Dear colleague,

From a record of the two site occupations of a Hubbard dimer, together with the bias you applied, you can reconstruct its time-dependent correlation potential. You can then split that potential into a part fixed by the present density and a remainder, the memory part. I will derive this splitting for two electrons in continuous space and then carry it out in closed form for the dimer, since two sites are the fewest on which a density can move at fixed particle number.

**The general statement.** I use atomic units and take two electrons in a spin singlet, moving in a local, spin-independent potential $v_{\rm ext}(\mathbf r,t)$, with density $n(\mathbf r,t)>0$. The Kohn–Sham system consists of two noninteracting electrons with the same density. I choose its initial state to be one doubly occupied orbital, a form that the evolution preserves, and write the orbital as $\varphi=\sqrt{n/2}\,e^{i\alpha}$. Insert this into $i\partial_t\varphi=(-\tfrac12\nabla^2+v_s)\varphi$ and divide by $\varphi$. The imaginary and real parts are

$$\partial_t n+\nabla\cdot(n\nabla\alpha)=0,\qquad v_s=\frac{\nabla^2\sqrt n}{2\sqrt n}-\frac12|\nabla\alpha|^2-\partial_t\alpha. \tag{1}$$

The exchange-correlation potential is defined by $v_s=v_{\rm ext}+v_H+v_{xc}$, with $v_H$ the Hartree potential. For a doubly occupied orbital the exchange potential is $v_x=-v_H/2$, and the correlation potential is $v_c=v_{xc}-v_x$.

Now freeze the density at time $t$, and suppose that it is the ground-state density of the interacting pair in some potential $v_{\rm ext}^{\rm gs}[n]$. By the Hohenberg–Kohn theorem this potential is unique up to a constant. The noninteracting ground state with the same density has the nodeless real orbital $\sqrt{n/2}$, so its potential is the first term of $v_s$ in (1). The *adiabatically exact* potential is, by definition, the ground-state exchange-correlation potential of this frozen density:

$$v_{xc}^{\rm adia}=\frac{\nabla^2\sqrt n}{2\sqrt n}-v_H[n]-v_{\rm ext}^{\rm gs}[n]. \tag{2}$$

Subtract it from $v_{xc}=v_s-v_{\rm ext}-v_H$. The Hartree, exchange and $\nabla^2\sqrt n$ terms are fixed by the present density and cancel. Up to a function of time alone, the memory part is

$$v_c-v_c^{\rm adia}=-\frac12|\nabla\alpha|^2-\partial_t\alpha-\left(v_{\rm ext}(t)-v_{\rm ext}^{\rm gs}[n(t)]\right). \tag{3}$$

The first two terms measure how far the Kohn–Sham potential is from the one that would hold the present density at rest. The bracket measures the same thing for the interacting system.

**The dimer.** Take two sites with hopping energy $T>0$, on-site repulsion $U>0$ and site potentials $v_1$, $v_2$, and keep $\hbar=1$. Every difference is site 1 minus site 2:

$$\Delta v=v_1-v_2,\qquad \Delta n=n_1-n_2,\qquad z=\frac{\Delta n}{2}.$$

Thus $n_1=1+z$ and $n_2=1-z$, and a negative bias $\Delta v$ favours site 1. A shift common to both sites changes the overall phase and drops out of every difference, which disposes of the free function of time in (3).

The singlet space has three states: $|20\rangle$ with both electrons on site 1, $|11\rangle$ with one on each site, and $|02\rangle$ with both on site 2. In this order, with $v_1+v_2=0$ and phases chosen to make the hopping elements negative,

$$H=\begin{pmatrix}U+\Delta v&-\sqrt2\,T&0\\-\sqrt2\,T&0&-\sqrt2\,T\\0&-\sqrt2\,T&U-\Delta v\end{pmatrix}=-2TJ_x+UJ_z^2+\Delta v\,J_z.$$

Here $J_x,J_y,J_z$ are the standard spin-1 matrices. They act on the charge configuration, and $z=\langle J_z\rangle$. With $[J_x,J_y]=iJ_z$ and its cyclic permutations, the Heisenberg equation applied twice gives

$$\dot z=-2T\langle J_y\rangle,\qquad \ddot z=-2T\left(2Tz+UC+K\,\Delta v\right), \tag{4}$$

where $K=\langle J_x\rangle$ and $C=\langle J_xJ_z+J_zJ_x\rangle$. These are the continuity equation and the force balance of the dimer. I take the Hartree potential on site $j$ to be $Un_j$ and the exchange potential to be $-Un_j/2$. Together they contribute $Uz$ to the potential difference, so the correlation potential is defined by

$$\Delta v_s=\Delta v+Uz+\Delta v_c. \tag{5}$$

**The Kohn–Sham side.** Write the orbital as $\varphi_j=\sqrt{n_j/2}\,e^{i\alpha_j}$. It obeys $i\dot\varphi_j=v_{s,j}\varphi_j-T\sum_k\varphi_k$, where $k$ runs over the neighbours of site $j$; in the dimer there is one. Dividing by $\varphi_j$ and taking the real part gives

$$v_{s,j}=T\sum_k\sqrt{\frac{n_k}{n_j}}-T\sum_k\sqrt{\frac{n_k}{n_j}}\,\bigl[1-\cos(\alpha_k-\alpha_j)\bigr]-\dot\alpha_j. \tag{6}$$

Let $\theta=\alpha_1-\alpha_2$. The imaginary part of the same equation, and the difference of (6) between the two sites, are

$$\dot z=2T\sqrt{1-z^2}\,\sin\theta,\qquad \Delta v_s=-\frac{2Tz\cos\theta}{\sqrt{1-z^2}}-\dot\theta. \tag{7}$$

This pair is the dimer's version of (1). I work on the branch $\cos\theta>0$, which contains the ground state $\theta=0$, and require

$$D^2\equiv4T^2(1-z^2)-\dot z^2>0,$$

so that $D=2T\sqrt{1-z^2}\cos\theta$ is positive. Differentiating the first equation of (7) and inserting the result in the second eliminates the phase:

$$\dot\theta=\frac1D\left(\ddot z+\frac{z\dot z^2}{1-z^2}\right),\qquad \Delta v_s=-\frac{\ddot z+4T^2z}{D}. \tag{8}$$

The second formula is also the force balance (4) at $U=0$, with $K$ replaced by its Kohn–Sham value $D/2T$. For a density at rest it reduces to

$$\Delta v_s^{\rm gs}(z)=-\frac{2Tz}{\sqrt{1-z^2}}. \tag{9}$$

**The interacting ground state at a given density difference.** On the dimer, the supposition made before (2) can be proved. The Hamiltonian is tridiagonal with negative off-diagonal elements, so by the Perron–Frobenius theorem its ground state is nondegenerate and has three positive components. It is therefore not an eigenstate of $J_z$, and second-order perturbation theory makes the ground-state energy $E$ strictly concave in $\Delta v$. By the Hellmann–Feynman theorem $z=dE/d\Delta v$, so $z$ falls monotonically from $1$ to $-1$ as $\Delta v$ runs from $-\infty$ to $+\infty$. Each $|z|<1$ thus belongs to one bias, which I call $\Delta v^{\rm gs}(z)$.

To find it, introduce $|\pm\rangle=(|20\rangle\pm|02\rangle)/\sqrt2$, and let $c_0,c_+,c_-$ be the amplitudes on $|11\rangle,|+\rangle,|-\rangle$. With $E=-\varepsilon$ the eigenvalue equations read

$$\varepsilon c_0=2Tc_+,\qquad (U+\varepsilon)c_+=2Tc_0-\Delta v\,c_-,\qquad (U+\varepsilon)c_-=-\Delta v\,c_+. \tag{10}$$

At zero bias $|-\rangle$ decouples, with energy $U$. The other two levels lie at $-\omega_2$ and $\omega_1$, where

$$W=\sqrt{U^2+16T^2},\qquad \omega_1=\frac{W+U}{2},\qquad \omega_2=\frac{W-U}{2}.$$

I will use the relations $\omega_1\omega_2=4T^2$ and $\omega_1^2-\omega_2^2=UW$. As $|\Delta v|$ grows from zero, the ground-state value of $\varepsilon$ rises monotonically from $\omega_2$. Eliminating $c_0$ and $c_-$ from (10) gives

$$\Delta v^2=(U+\varepsilon)^2-\frac{4T^2(U+\varepsilon)}{\varepsilon}. \tag{11}$$

Normalisation gives $c_+^2=(U+\varepsilon)/2L$, with the abbreviation $L=U+\varepsilon+2T^2U/\varepsilon^2$. For real amplitudes $z=2c_+c_-$ and $K=2c_0c_+$, and hence

$$\Delta v^{\rm gs}=-zL,\qquad K=\frac{2T(U+\varepsilon)}{\varepsilon L}. \tag{12}$$

Equations (11) and (12) are the ground-state inversion in closed parametric form, with $\varepsilon$ as the parameter. For a given density difference, set $z^2L^2$ equal to the right side of (11) and take the root with $\varepsilon\ge\omega_2$, which is unique by the monotonicity just shown. The adiabatically exact correlation potential, corresponding to (2) with exchange removed, is then

$$\Delta v_c^{\rm adia}(z)=-\frac{2Tz}{\sqrt{1-z^2}}-Uz-\Delta v^{\rm gs}(z). \tag{13}$$

**The memory part.** Take $\Delta v_c$ from (5) and (7), and subtract (13). The term $Uz$ cancels, and $M\equiv\Delta v_c-\Delta v_c^{\rm adia}$ becomes

$$M=G-\dot\theta-\left(\Delta v(t)-\Delta v^{\rm gs}(z(t))\right),\qquad G=\frac{2Tz\,(1-\cos\theta)}{\sqrt{1-z^2}}. \tag{14}$$

This matches (3) term by term. The time derivative of the phase and the bracket are the site differences of their counterparts there. To identify $G$, note that it is the site difference of the middle term of (6), and apply (6) to a chain of spacing $a$ with $T=1/2a^2$ and smooth $n$ and $\alpha$. Each of the two neighbours contributes $1-\cos(\alpha_k-\alpha_j)=a^2\alpha'^2/2$ at leading order, where a prime is a derivative along the chain. As $a\to0$ the middle term therefore tends to $-\alpha'^2/2$. The first term of (6), less the constant $2T$, tends to $(\sqrt n)''/2\sqrt n$. Thus (6) turns into (1), and $G$ is the lattice form of $-|\nabla\alpha|^2/2$.

**A motion in closed form.** Prepare the ground state with a given $z_0>0$, using the bias $\Delta v_0=\Delta v^{\rm gs}(z_0)$, and switch the bias off at $t=0$. The Kohn–Sham system starts in its own ground state with the same $z_0$. Before the switch every term of (14) vanishes.

After the switch $c_-$ evolves as $e^{-iUt}$, while $c_+$ is a combination of $e^{i\omega_2t}$ and $e^{-i\omega_1t}$ with real coefficients. Since $U+\omega_2=\omega_1$, the expectation value $z=2\,\mathrm{Re}(c_+^*c_-)$ contains two frequencies:

$$z(t)=A_1\cos\omega_1t+A_2\cos\omega_2t. \tag{15}$$

The wave function is continuous at the switch, and the bracket in (4) vanished before it. Removing the bias therefore leaves $\ddot z(0^+)=2TK_0\Delta v_0$, where $K_0$ is the initial value of $K$ from (12). This condition and $z(0)=z_0$ fix the amplitudes:

$$A_2=\frac{\omega_1^2z_0+2TK_0\Delta v_0}{UW},\qquad A_1=z_0-A_2. \tag{16}$$

From (15), $\ddot z=-\omega_1^2z+UWA_2\cos\omega_2t$. Insert this into (8) and use $\omega_1^2-4T^2=U\omega_1$. For $t>0$, as long as $D^2$ stays positive,

$$\Delta v_s(t)=\frac{U\left(\omega_1z-WA_2\cos\omega_2t\right)}{D},\qquad M(t)=\Delta v_s(t)+\frac{2Tz}{\sqrt{1-z^2}}+\Delta v^{\rm gs}(z). \tag{17}$$

The full correlation potential is $\Delta v_c=\Delta v_s-Uz$, because the bias is now zero.

**Numbers.** Take $U/T$ = 1 and an initial density difference $\Delta n_0$ = 1. I quote energies and frequencies in units of $T$ and times in units of $1/T$. The two frequencies are $\omega_1$ = 2.562 and $\omega_2$ = 1.562. The ground-state inversion gives $\varepsilon$ = 2.010, $\Delta v_0$ = −1.753 and $K_0$ = 0.8544, and the initial correlation potential from (13) is 0.098.

The amplitudes are $A_1$ = 0.4307 and $A_2$ = 0.0693. Both are positive, so at all times

$$z^2+\frac{\dot z^2}{4T^2}\le z_0^2+\frac{(\omega_1A_1+\omega_2A_2)^2}{4T^2}.$$

The right side equals 0.617, which is below one. Hence $D^2$ stays positive, and (17) holds for the whole motion.

Now watch the system each time it passes through the density difference $\Delta n$ = 0.5. Whenever it does, the ground-state quantities are the same: $\Delta v_s^{\rm gs}$ = -0.516, $\Delta v^{\rm gs}$ = -0.847 and $\Delta v_c^{\rm adia}$ = 0.080. Because $A_1-A_2$ exceeds this value of $z$, every interval between successive multiples of $\pi/\omega_1$ contains such a passage. The table lists one from each of the first four intervals. With the bias off, (14) reads $M=G-\dot\theta+\Delta v^{\rm gs}$.

| Passage | $t$ | $\dot z$ | $G$ | $-\dot\theta$ | $M$ | $\Delta v_c$ |
|---|---|---|---|---|---|---|
| 1 | 0.429 | -1.050 | 0.083 | 0.690 | -0.074 | 0.006 |
| 2 | 2.163 | 0.771 | 0.043 | 0.991 | 0.187 | 0.267 |
| 3 | 2.798 | -0.751 | 0.040 | 0.889 | 0.082 | 0.163 |
| 4 | 4.478 | 0.910 | 0.061 | 0.704 | -0.082 | -0.002 |

The density is the same in all four rows, yet the correlation potential differs. No function of the present density difference can therefore reproduce it. The memory part is negative at the first passage and positive at the second, where it is larger than the adiabatically exact potential itself. In each row $-\dot\theta$ and $\Delta v^{\rm gs}$ have opposite signs, and each exceeds $M$ in magnitude. If you kept the two phase terms of (14) and dropped the bracket, you would thus overestimate the size of the memory part in every row.

The correlation potential traces a different curve on each of the four passages when you plot it against the present density difference, here for $U/T$ = 1 and $\Delta n_0$ = 1, whereas the adiabatically exact potential (13) is a single curve through the origin. The vertical distance from that curve to each of the others is the memory part $M$. The line at $\Delta n$ = 0.5 marks the four rows of the table.

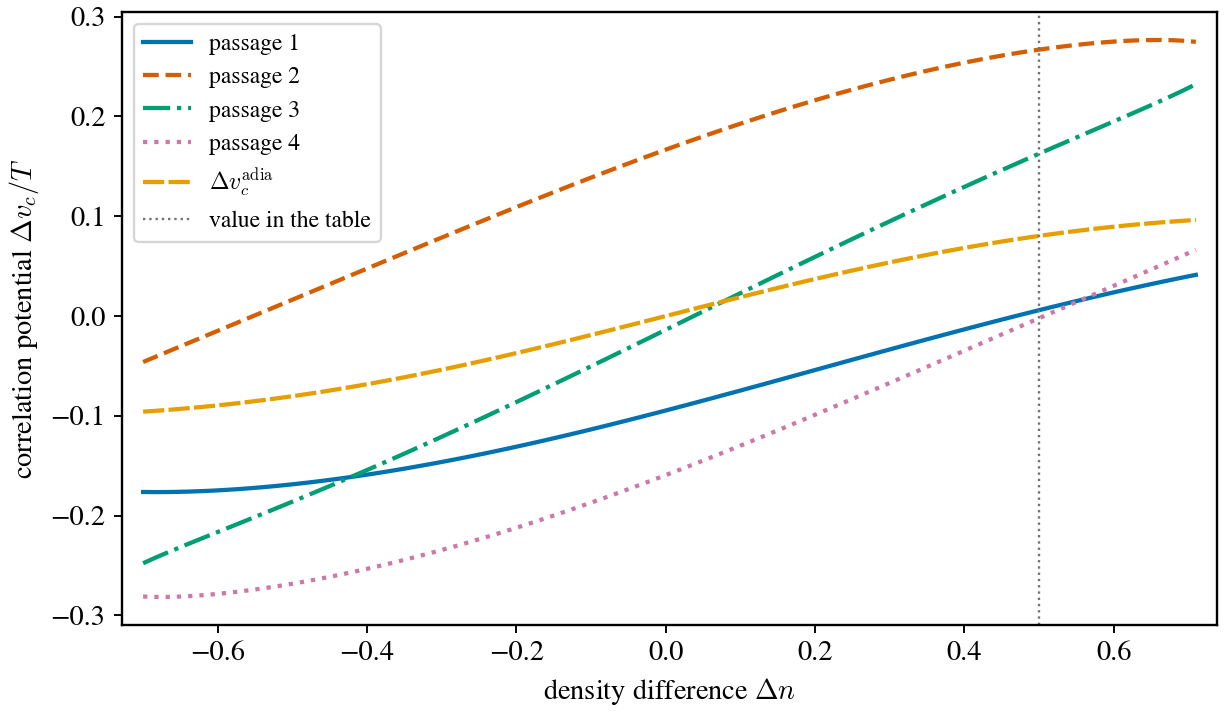

At equal occupations the separation is complete. For $z=0$ both ground-state biases vanish, and so do $Uz$ and $\Delta v_c^{\rm adia}$. The entire Kohn–Sham potential difference is then memory:

$$\Delta v_s=\Delta v_c=M=-\frac{UWA_2\cos\omega_2t}{\sqrt{4T^2-\dot z^2}}\qquad(z=0). \tag{18}$$

It equals -0.095 at the crossing at $t$ = 0.647, and 0.167 at the crossing at $t$ = 1.902.

**The instant of the switch.** Here the dimer and the continuum differ. At $t=0^+$ we still have $\theta=0$, so $G=0$, while (8) gives $\dot\theta=K_0\Delta v_0/\sqrt{1-z_0^2}$. By (14) the memory part jumps from zero to

$$M(0^+)=\Delta v_0\left(1-\frac{K_0}{\sqrt{1-z_0^2}}\right), \tag{19}$$

which is -0.0235 in our example. The cause is visible in (4). The bias enters the acceleration multiplied by $K$, and the two systems share $z$ but have different $K$: 0.8544 with interaction and 0.8660 without. They need different steps in potential to acquire the same acceleration.

In continuous space the force balance has the form $\partial_t^2n=\nabla\cdot(n\nabla v)+q$, where $v$ is the one-body potential of the system in question and $q$ is fixed by its wave function at that instant. A step in the potential leaves $q$ unchanged, so the steps in the two systems satisfy $\nabla\cdot[n\nabla(\delta v_s-\delta v_{\rm ext})]=0$. Multiply by $\delta v_s-\delta v_{\rm ext}$ and integrate by parts, assuming that the surface term vanishes. The result is $\int n\,|\nabla(\delta v_s-\delta v_{\rm ext})|^2\,d^3r=0$, so the two steps differ by a constant. The memory part (3) then has no jump beyond a constant, and the jump (19) is a property of the lattice.

**Weak driving.** Finally, start from the unbiased ground state and apply a weak bias $\Delta v(t)$. The operator $J_z$ connects this state to $|-\rangle$ and to no other eigenstate. The excitation energy is $\omega_1$, and by (10) the squared matrix element is $c_+^2=\omega_2/W$. First-order perturbation theory gives a driven oscillator whose driving term is $-2\omega_1c_+^2\Delta v$. The Kohn–Sham system obeys the same equation with $U=0$, so

$$\ddot z+\omega_1^2z=-\frac{8T^2}{W}\,\Delta v,\qquad \ddot z+4T^2z=-2T\,\Delta v_s. \tag{20}$$

Setting $\ddot z=0$ gives the two ground-state biases to first order. In (14), $G$ is of third order in the amplitude, $-\dot\theta$ becomes $-\ddot z/2T$, and the bracket with its minus sign becomes $W\ddot z/8T^2$. To first order, therefore,

$$M=\mu\,\ddot z,\qquad \mu=\frac{W-4T}{8T^2}. \tag{21}$$

The coefficient $\mu$ is positive and begins as $U^2/64T^3$ at small $U$, so the two contributions cancel when the interaction is removed. For a drive at frequency $\omega$, define the Hartree-exchange-correlation kernel by $\Delta v_s-\Delta v=f(\omega)\,z$. Then (20) gives

$$f(\omega)=f(0)-\mu\,\omega^2,\qquad f(0)=\frac{W\omega_1^2}{8T^2}-2T. \tag{22}$$

In our units $f(0)$ = 1.382 and $\mu$ = 0.0154.

The adiabatically exact approximation keeps $f(0)$ and drops $\mu$. Inserting $\Delta v_s=\Delta v+f(0)z$ into the second equation of (20) gives

$$\ddot z+\omega_{\rm adia}^2z=-2T\,\Delta v,\qquad \omega_{\rm adia}=\omega_1\sqrt{\frac{W}{4T}}. \tag{23}$$

Its static response agrees with that of the interacting dimer, but its resonance lies at 2.601, above $\omega_1$ = 2.562 by a factor of 1.015. Restoring the memory part multiplies $\ddot z$ in (23) by $1+2T\mu=W/4T$, and dividing through by this factor returns the first equation of (20). In a weak-drive measurement on the dimer, the memory part is thus the added inertia that moves the resonance from $\omega_{\rm adia}$ down to the $\omega_1$ you would record.